On a perfect lattice, a particle pushed by a weak force is a slightly biased coin: each hop goes right with probability $p$, left with $1-p$, and all hops take the same time on average. Now let some sites be traps. The calculation here is a kinetic Monte Carlo simulation of a model defect on a ring of seven sites at 750 K, with wells up to 0.18 eV deep and a force that gives $p = 0.505$. How much of the coin survives?

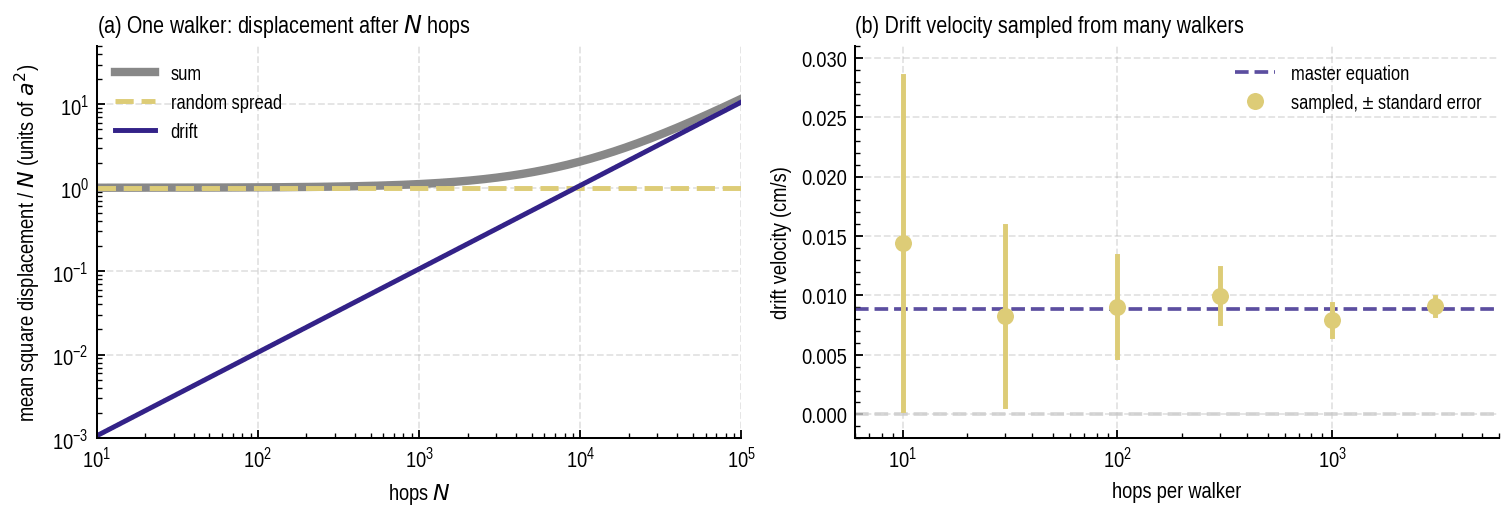

**What carries over: the direction of each hop**

All of panel (a) does. A trap lowers the site but leaves the passes on either side alone, so it slows both exits by the same factor. The odds of right against left are the same at every site, and after $N$ hops the displacement has exactly the statistics of the perfect lattice.

Those statistics set the cost of the simulation. The drift contributes $(2p-1)^2N^2$ to the mean square displacement, in units of the squared site spacing $a^2$, while the random spread contributes almost exactly $N$. Divided by $N$, one becomes the rising blue line and the other the flat yellow one. Their crossing marks the walk length at which a single walker's drift equals its random scatter. Read it off before choosing a run length: anything shorter leaves one walker's drift buried in its own noise.

The force moves this crossing steeply. For a weak force $2p-1$ is proportional to the force, so doubling the push brings the crossing down to a quarter of its hop count, and halving it costs four times as many hops.

**What changes: the clock**

Kinetic Monte Carlo draws two random numbers per hop. The first picks the direction; the second picks a waiting time from an exponential distribution whose mean belongs to the current site. The traps enter only through this second draw. Averaged over the seven sites, the mean stay is 36 ns, against 9.1 ns at a site without a trap. The same sequence of hops therefore takes about four times as long, and the drift velocity falls by that factor.

In panel (b), the dashed line is the velocity from the master equation, which solves for the site occupations directly and has no sampling noise. Multiply its height by four and it leaves the top of the panel: that is where the perfect lattice would put it. The error bars would stretch by nearly the same factor, because at this weak bias almost all the uncertainty comes from the direction of the hops, very little from the waiting times. Traps make the particle slower, but hardly change the number of hops needed for a given percentage accuracy.

**Hops or walkers?**

The two panels together reveal how many walkers were averaged. At $N = 1000$, the blue line in (a) stands slightly above a tenth of the yellow one, so a single walker's noise is about 3.1 times its drift. In (b), the error bar at 1000 hops reaches about 0.0013 cm/s to either side, or 0.15 of the dashed line's height. Averaging has reduced the relative noise by

$$\frac{3.1}{0.15}\approx 21,$$

and since independent walkers reduce it by the square root of their number, there must be roughly 400 of them.

This is why the points in (b) become useful well to the left of the crossing in (a). For the directional noise, only the total number of hops counts: ten times more walkers or ten times longer walks both shorten the error bar by $\sqrt{10}$.

For the clock, the two settings are not quite interchangeable. A long walk goes around the ring and samples every site's waiting time in due proportion. A ten-hop walk remembers where it began. If all walkers started in the deepest trap, the short runs would overestimate the average time per hop, and adding walkers would only sharpen the wrong answer. With a fixed number of hops, the cure is to start equally often from each site, *not* according to the thermal occupations. Those count time spent, and so favour the traps; hops, with the same odds everywhere on the ring, visit all sites equally.

Timing: the run behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
